Appendix: Electrostatic force and energy derivative for the two-orbital model of H₂⁺

A.1 Model and conventions

Two clamped protons A and B, a distance R apart, share one electron. Hartree atomic units are used: lengths in bohr, energies in hartree, forces in hartree/bohr. The distances of the electron from the protons are r_A and r_B, and θ is the angle at A measured from the direction towards B. A force on A is positive when it points away from B, that is, when it is repulsive. The electronic Hamiltonian and the total energy are

H = −½∇² − 1/r_A − 1/r_B,  E = ε + 1/R,  ε = ⟨ψ|H|ψ⟩.

The basis holds two normalised 1s functions, each fixed to its nucleus:

a = (ζ³/π)^½ exp(−ζr_A),  b = (ζ³/π)^½ exp(−ζr_B).

The exponent ζ = 1.24 bohr⁻¹ is held constant as R varies. The numerical example has R = 2 bohr.

Exchange of the nuclei fixes the even state as ψ = c(a + b), with c² = 1/(2 + 2S). With ρ = ζR, the integrals needed for its energy are

S = ⟨a|b⟩ = e^(−ρ)(1 + ρ + ρ²/3),
J = ⟨a|1/r_B|a⟩ = [1 − (1 + ρ)e^(−2ρ)]/R,
K = ⟨a|1/r_A|b⟩ = ⟨a|1/r_B|b⟩ = ζ(1 + ρ)e^(−ρ).

Since (−½∇² − ζ/r_B)b = −½ζ²b, and likewise for a,

ε = [½ζ² − ζ − J − ½ζ²S + (ζ − 2)K]/(1 + S).

At R = 2 bohr this gives ε = −1.0865 hartree and E = −0.58651 hartree.

A.2 The general statement

Let A move away from B while B stays fixed. For a real normalised ψ, ⟨∂ψ/∂R|ψ⟩ = 0, and differentiation of E gives

−dE/dR = F_es + F_P,
F_es = 1/R² − ⟨ψ|cos θ/r_A²|ψ⟩,
F_P = −2⟨∂ψ/∂R|H − ε|ψ⟩.

F_es is the electrostatic force on A. F_P is the Pulay force. If Hψ = εψ, then F_P = 0 and F_es = −dE/dR, which is the Hellmann–Feynman theorem. The function c(a + b) is an eigenvector of the 2 × 2 secular problem. This does not make it an eigenfunction of H, and its basis function a moves with A. F_P must therefore be evaluated.

A.3 The electrostatic force

The density is c²(a² + b² + 2ab). Its three parts act on A as follows.

(i) The density a² is spherical about A and exerts no force on A.

(ii) By Gauss's law, b² pulls A towards B with the charge it holds inside a sphere of radius R about B:

D = [1 − e^(−2ρ)(1 + 2ρ + 2ρ²)]/R² = −dJ/dR.

(iii) The product ab pulls with G = ⟨a|cos θ/r_A²|b⟩. Take ξ = (r_A + r_B)/R and η = (r_A − r_B)/R. Then

G = ζ³R ∫₁^∞ dξ e^(−ρξ) g(ξ),
g(ξ) = ∫₋₁¹ dη (1 + ξη)(ξ − η)/(ξ + η)² = (3ξ² − 1) ln[(ξ + 1)/(ξ − 1)] − 6ξ.

The logarithm has the Laplace integral

Λ(ρ) = ∫₁^∞ dξ e^(−ρξ) ln[(ξ + 1)/(ξ − 1)] = {e^(−ρ)[ln(2ρ) + γ] + e^ρ E₁(2ρ)}/ρ,

where γ is Euler's constant and E₁(x) = ∫ₓ^∞ dt e^(−t)/t. The factor ξ² is produced by two derivatives with respect to ρ, so the ξ-integral of e^(−ρξ)g is 3Λ″ − Λ − 6e^(−ρ)(1/ρ + 1/ρ²). Hence

G = ζ²{2e^(−ρ)[ln(2ρ) + γ](1 + 3/ρ + 3/ρ²) + 2e^ρ E₁(2ρ)(1 − 3/ρ + 3/ρ²) − 6e^(−ρ)(1 + 2/ρ)}.

The electrostatic force is

F_es = 1/R² − (D + 2G)/(2 + 2S).

At R = 2 bohr, S = 0.463, D = 0.218 and G = 0.130, so that F_es = 0.0866 hartree/bohr, or 4.45 eV/Å, a repulsion.

For large R, S and G vanish exponentially, because E₁(2ρ) < e^(−2ρ)/(2ρ). D tends to 1/R², but it enters with weight ½. Therefore

F_es → 1/R² − 1/(2R²) = 1/(2R²),

whatever the fixed value of ζ.

A.4 The missing force

Write a′ = ∂a/∂R = −ζ cos θ a, and let a prime on S, J or K denote d/dR. The change of c does not contribute to F_P, since ⟨ψ|H − ε|ψ⟩ = 0. Thus F_P = −2c²⟨a′|H − ε|a + b⟩.

In the a term, all contributions central about A vanish by parity:

⟨a′|H − ε|a⟩ = −⟨a′|1/r_B|a⟩ = −½J′ = ½D.

In the b term, ⟨a′|1/r_B|b⟩ = K′. The operator 1/r_A also moves with A, which gives ⟨a′|1/r_A|b⟩ = K′ + G. Hence

⟨a′|H − ε|b⟩ = −(½ζ² + ε)S′ + (ζ − 2)K′ − G,

F_P = [−D + 2G + (ζ² + 2ε)S′ + 2(2 − ζ)K′]/(2 + 2S).

In the sum with F_es, G cancels and the pull D is doubled:

−dE/dR = {[S + e^(−2ρ)(1 + 2ρ + 2ρ²)]/R² + (½ζ² + ε)S′ + (2 − ζ)K′}/(1 + S),

with S′ = −ζρ(1 + ρ)e^(−ρ)/3 and K′ = −ζ²ρe^(−ρ). Since ε stays bounded for large R, every term decays exponentially. The Pulay force therefore tends to −1/(2R²) and removes the spurious repulsion.

Forces in hartree/bohr, for ζ = 1.24 bohr⁻¹:

R (bohr) | F_es | F_P | −dE/dR | 1/(2R²)
2 | 0.0866 | −0.0866 | 5.55 × 10⁻⁶ | 0.125
10 | 0.00498 | −0.00510 | −1.13 × 10⁻⁴ | 0.00500
20 | 0.00125 | −0.00125 | −1.59 × 10⁻⁹ | 0.00125

At R = 2 bohr the energy derivative is less than one hundredth of F_es in magnitude. The model is there close to its equilibrium, while its electrostatic force still pushes the nuclei apart.

The electrostatic force stays repulsive throughout the plotted range and, multiplied by R², levels off at 1/2, whereas −R² dE/dR changes sign near R = 2 bohr, passes through a minimum and dies away. Both curves are drawn against R for fixed ζ = 1.24 bohr⁻¹; the vertical distance from the first down to the second is the magnitude of the Pulay force times R².

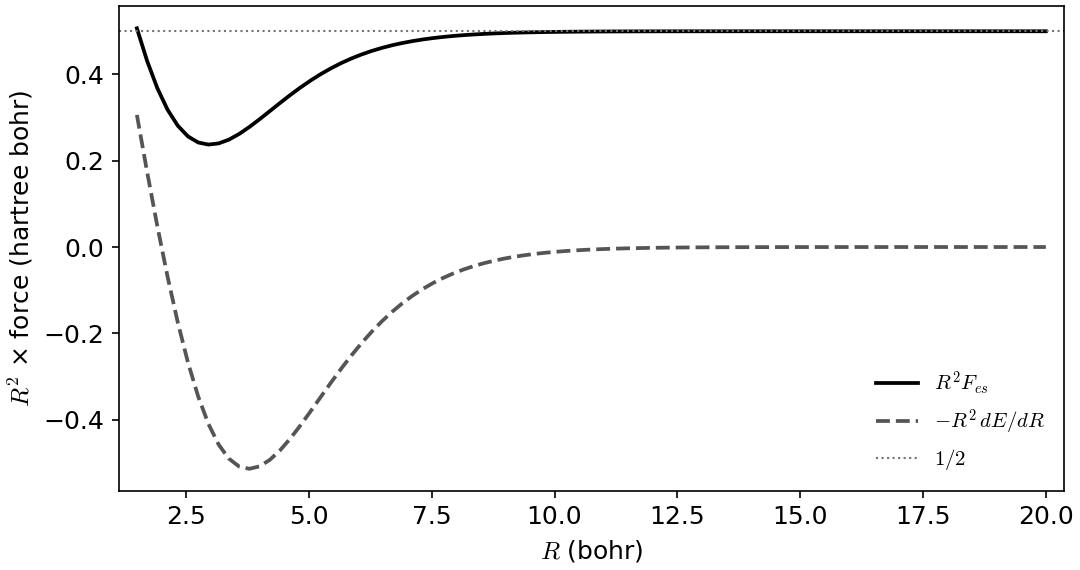

A.5 Comparison with the exact state at large R

For the exact ground state the atomic exponent at large R is 1. When the electron is at A, the proton B adds −1/R − r_A cos θ/R² to its potential energy, up to higher multipoles. The constant cancels the nuclear repulsion. With a taken at ζ = 1, the first-order response to the dipole term is

a₁ = (1/R²) r_A cos θ (1 + ½r_A) a.

It satisfies (−½∇² − 1/r_A + ½)a₁ = (r_A cos θ/R²)a. The density 2aa₁ pulls A towards B with the force

2⟨a|cos θ/r_A²|a₁⟩ = (2/(3R²))(⟨1/r_A⟩ + ½) = 1/R².

In the even state the electron is at A with weight ½. The polarised cloud at A thus supplies the pull 1/(2R²) which the spherical a² lacks. Together with the pull 1/(2R²) of the cloud at B, it balances the nuclear repulsion at order 1/R².

The second-order energy is

−(1/R²)⟨a|r_A cos θ|a₁⟩ = −(1/(3R⁴))(⟨r_A²⟩ + ½⟨r_A³⟩) = −9/(4R⁴).

The l-th multipole of the field of B has an amplitude proportional to R^(−l−1). Higher multipoles in second order, and all terms of third or higher order, therefore fall off at least as R⁻⁶. The overlap of the two atomic states contributes exponentially small terms. The leading exact force is

−dE/dR = −9/R⁵,

an attraction. At R = 20 bohr this leading term is −2.81 × 10⁻⁶ hartree/bohr, against F_es = 0.00125 and −dE/dR = −1.59 × 10⁻⁹ hartree/bohr in the two-orbital model.

The three large-R laws are thus distinct: the electrostatic force of the model is the repulsion 1/(2R²), its energy derivative decays exponentially, and the exact force is the attraction 9/R⁵. The first two differ by the Pulay force. The third requires the polarisation a₁, which the two spherical orbitals do not contain.